Pull-in delay under a slow voltage ramp

A silicon plate hangs on springs above a fixed electrode, with silicone oil in the gap. During a capacitance-voltage sweep the voltage rises slowly through the static pull-in voltage V_PI. The plate needs time to leave its old equilibrium, so the jump in capacitance comes at a higher voltage. With w = (V/V_PI)² and the dimensionless ramp rate ρ = (b/k) dw/dt, the delay to leading order as ρ → 0 is

w − 1 = α (4/3)^(1/3) ρ^(2/3) = 2.57 ρ^(2/3), with α = 2.338.

Here b is the drag coefficient, k the spring constant, and −α the first zero of the Airy function Ai, counted from the origin.

1. The model

Let x be the displacement toward the electrode, g the gap at zero voltage, A the plate area and ε the permittivity of the oil. The field is taken as uniform, the doped plate as an equipotential, and b and k as constants. The small test signal of the capacitance meter is left out. Without inertia the force balance is

b dx/dt = −kx + εAV² / [2(g − x)²].

Set u = x/g, τ = kt/b and V_PI² = 8kg³/(27εA). Then

du/dτ = −u + 4w / [27(1 − u)²].

At rest, w = (27/4) u(1 − u)². On 0 < u < 1 this curve has its maximum at u = 1/3, where w = 1. Two equilibria merge there, and none exists in the gap for w > 1. This confirms V_PI as the static pull-in voltage.

The ramp is w = 1 + ρτ, with τ = 0 at the static threshold. Write s = w − 1 and y = u − 1/3. Since ds/dτ = ρ,

ρ dy/ds = G(y, s), G = −1/3 − y + 4(1 + s) / [27(2/3 − y)²].

The ramp starts well below threshold, and the plate follows the stable equilibrium, y < 0, until it comes near the merging point. Contact means u = 1, or y = 2/3.

2. First derivation: expansion and the Airy equation

Step 1. Expand the force. From the series of (1 − q)⁻² with q = 3y/2,

G = −1/3 − y + (1/3)(1 + s)(1 + 3y + 27y²/4 + …)
= s/3 + 9y²/4 + sy + …

The three leading quantities ρ dy/ds, s/3 and 9y²/4 balance when s is of order ρ^(2/3) and y of order ρ^(1/3). Each is then of order ρ^(2/3). The terms sy and y³ are of order ρ and drop out as ρ → 0. What remains is

ρ dy/ds = s/3 + 9y²/4.

Step 2. Make the equation linear. Substitute y = −(4ρ/9) φ′/φ, where the prime means d/ds. The left side becomes −(4ρ²/9)(φ″/φ − φ′²/φ²), and 9y²/4 becomes (4ρ²/9) φ′²/φ². The squares cancel, leaving

φ″ = −[3s/(4ρ²)] φ.

Define σ = (4/3)^(1/3) ρ^(2/3), so that σ³ = 4ρ²/3, and ζ = −s/σ. The equation turns into d²φ/dζ² = ζφ, whose solutions are combinations of Ai(ζ) and Bi(ζ).

Step 3. Select the solution. Far below threshold ζ is large and positive. Any admixture of Bi dominates there, and since Bi′/Bi → +√ζ it gives y > 0, the unstable branch. The stable branch therefore requires φ = Ai(ζ), which gives

y = [4ρ/(9σ)] Ai′(−s/σ) / Ai(−s/σ).

With Ai′/Ai → −√ζ this tends to y = −√(−4s/27), the stable root of s/3 + 9y²/4 = 0.

Step 4. Find the escape. As s rises, y diverges to +∞ at the first zero of the denominator, which is at s = ασ.

Step 5. Connect the divergence to contact. Every coefficient in the series of (1 − q)⁻² is positive. For y > 0 and s ≥ 0 the full force therefore satisfies G ≥ 9y²/4. Let the plate reach y₁ = 4ρM/(9σ), with M a fixed large number. The remaining time in units of b/k is at most the integral of 4/(9y²) from y₁ upward, which is 4/(9y₁). Meanwhile w advances by at most 4ρ/(9y₁) = σ/M. Taking ρ → 0 first and M → ∞ afterwards, the contact value of s/σ tends to α. Hence

w − 1 = α (4/3)^(1/3) ρ^(2/3).

3. Second derivation: factored force and a minimum principle

This route uses neither a Taylor series nor the Airy function. It finds the delay as the minimum of an integral quotient.

Step 1. Factor the force. Put G over a common denominator. The numerator at s = 0 is 4/27 − (1/3 + y)(2/3 − y)², which multiplies out to y²(1 − y). Therefore

G = [y²(1 − y) + 4s/27] / (2/3 − y)².

Step 2. Choose the scales. Let s = σS and y = ηY, with σ and η still unknown. As η → 0 at fixed Y, the denominator tends to 4/9, and

(ρη/σ) dY/dS = (σ/3) S + (9η²/4) Y².

Require the three coefficients to be equal. The first equality gives η = σ²/(3ρ). The second then gives σ³ = 4ρ²/3, so σ = (4/3)^(1/3) ρ^(2/3). The scaled equation contains no parameter:

dY/dS = S + Y².

The stable branch is Y → −√(−S) as S → −∞, because the derivative of the right side with respect to Y is 2Y, which is negative there.

Step 3. Show that Y diverges at a finite point. For S ≥ 1, dY/dS ≥ 1 + Y². The angle arctan Y then grows at least as fast as S, so Y reaches +∞ no later than S = 1 + π. Call the point of divergence S*.

Step 4. Turn the equation into an inequality. Measure distance back from the divergence by z = S* − S, so z runs from 0 to ∞. Then

dY/dz + Y² = z − S*.

Near z = 0, Y behaves as 1/z. Take any smooth trial function f(z) with f(0) = 0 that decays fast enough for the integrals to exist and for Yf² to vanish at infinity. Integrating the term with dY/dz by parts gives

∫ [f′² + (z − S*) f²] dz
= ∫ [f′² − 2Yff′ + Y²f²] dz
= ∫ (f′ − Yf)² dz ≥ 0.

The boundary term Yf² vanishes at both ends. It follows that

S* ≤ ∫ (f′² + zf²) dz / ∫ f² dz.

Equality holds for f′ = Yf. That function is admissible: it starts in proportion to z, because Y behaves as 1/z, and it decays at large z, because Y tends to −√z. So S* is the minimum of the quotient.

Step 5. Compute the minimum. A first trial function, f = z exp(−cz), gives the quotient c² + 3/(2c). Its minimum is at c³ = 3/4 and yields the upper bound S* ≤ 3(3/4)^(2/3) = 2.476.

A sharper bound comes from a sum of the first 12 sines, sin(nπz/8), on 0 ≤ z ≤ 8, with f = 0 beyond. Normalized with the factor 1/2, they turn the quotient into a symmetric matrix H with

H_nn = (nπ/8)² + 4,
H_nm = −(8/π)² nm / (n² − m²)² for n + m odd,
H_nm = 0 for n + m even, n ≠ m.

The lowest eigenvalue is the smallest quotient within this set of functions. It is 2.338, in agreement with α from the first derivation.

Step 6. Connect the divergence to contact. For 0 ≤ y ≤ 2/3,

(1 − y) − (9/4)(2/3 − y)² = 2y − 9y²/4 ≥ 0,

so G ≥ 9y²/4 whenever s ≥ 0. The condition on s is met once Y is positive: Y starts negative, and at its first upward crossing of zero dY/dS = S cannot be negative. From Y = M onward, the time to contact is at most 4/(9ηM). The ramp then advances by at most 4ρ/(9ηM) = σ/M, because η = 4ρ/(9σ). Letting ρ → 0 and then M → ∞ gives w − 1 = S*σ, the same law.

The plate under the ramp is compared with the static equilibria S = −Y², in the scaled variables of step 2, where no parameter remains. The static curve peaks at the threshold S = 0, where its stable branch (Y < 0) meets the unstable one (Y > 0). The moving plate passes above this peak, and its curve levels off toward S = α = 2.338, the delay in units of σ.

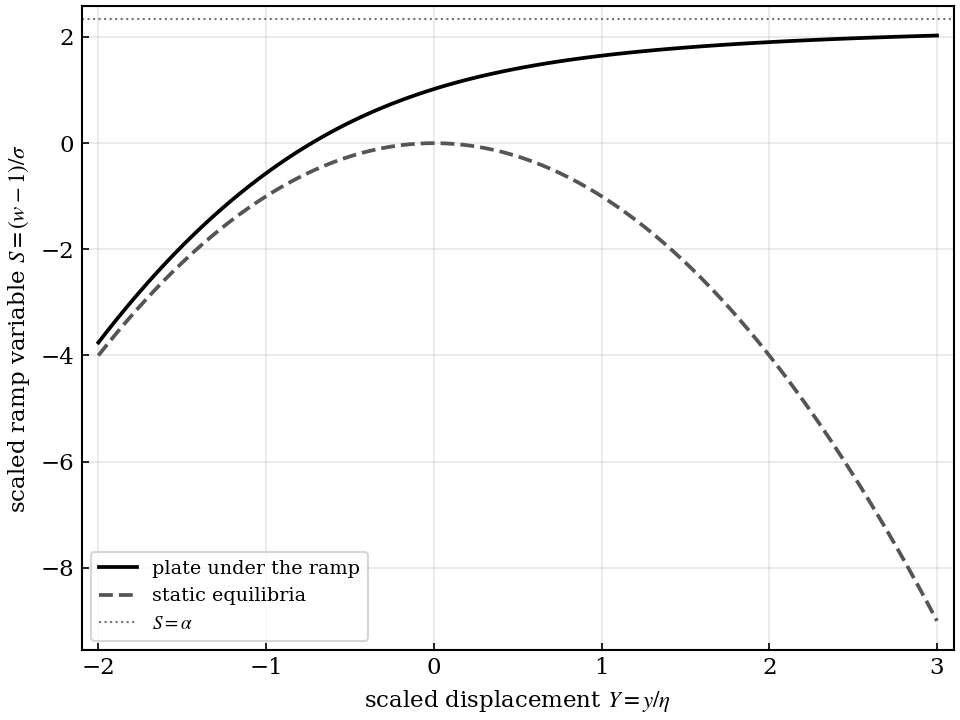

4. What each route assumes

Both routes assume the force balance of section 1: no inertia, constant b and k, a uniform field and an equipotential plate. Both also assume that w rises linearly through 1, that the plate arrives on the stable branch, and that ρ → 0.

The first route needs a force that can be expanded about the merging point, with coefficient 1/3 for s and 9/4 for y². It then relies on three properties of Ai: its differential equation, its decay at large positive argument, and the position of its first zero.

The second route needs the inverse-square force of the parallel plate, since the factorization rests on it. It then relies on the boundary behavior of Y and on the minimum principle proved in step 4. Each finite set of trial functions gives an upper bound on the delay coefficient. The numerical value comes from a matrix eigenvalue, without reference to Ai.

5. Use in a capacitance-voltage sweep

A sweep usually specifies r = dV/dt rather than dw/dt. For V = V_PI + rt, define ρ = 2(b/k) r/V_PI, the rate at threshold. Then w − 1 = ρτ + ρ²τ²/4. During the delay τ is of order ρ^(−1/3), so the second term is of order ρ^(4/3) and drops out beside ρ^(2/3). To leading order the voltage delay is

ΔV = (V_PI/2) α (4/3)^(1/3) ρ^(2/3).

Worked example. Four silicon beams along [100] carry a square plate. Their ends are held against rotation, and each has length 200 µm, width 10 µm and thickness 2 µm. The compiled values C11 = 165.64 GPa and C12 = 63.94 GPa (Oses 2018) give Young's modulus along [100]:

E = (C11 − C12)(C11 + 2C12)/(C11 + C12) = 130 GPa.

For slender beams in Euler-Bernoulli bending,

k = 4E × width × thickness³ / length³ = 5.20 N/m.

The plate side is 200 µm and the gap 2 µm. The model oil has an assumed relative permittivity of 2.7. The assumed drag coefficient is 0.02 kg/s, and the assumed moving mass m is 10⁻⁹ kg. The results below belong to this model.

Static pull-in voltage: V_PI = 3.59 V
Relaxation time: b/k = 0.00385 s
Inertia ratio: mk/b² = 1.30 × 10⁻⁵
Sweep rate: r = 0.05 V/s
Dimensionless rate: ρ = 1.07 × 10⁻⁴
Delay in w: w − 1 = 0.00580
Delay in voltage: ΔV = 10.4 mV
Delay in time: ΔV/r = 0.208 s

The inertia ratio multiplies d²u/dτ² when the mass is kept in the force balance. The model sets that term to zero.

Within this model, two sweeps also give V_PI with the ρ^(2/3) term of the delay cancelled. Sweep once at rate r, with the jump at V₁, and once at 8r, with the jump at V₂. Since 8^(2/3) = 4, the second delay is to leading order four times the first, and to that order

V_PI = (4V₁ − V₂)/3.

This extrapolation needs neither b nor k, provided both stay the same in the two sweeps.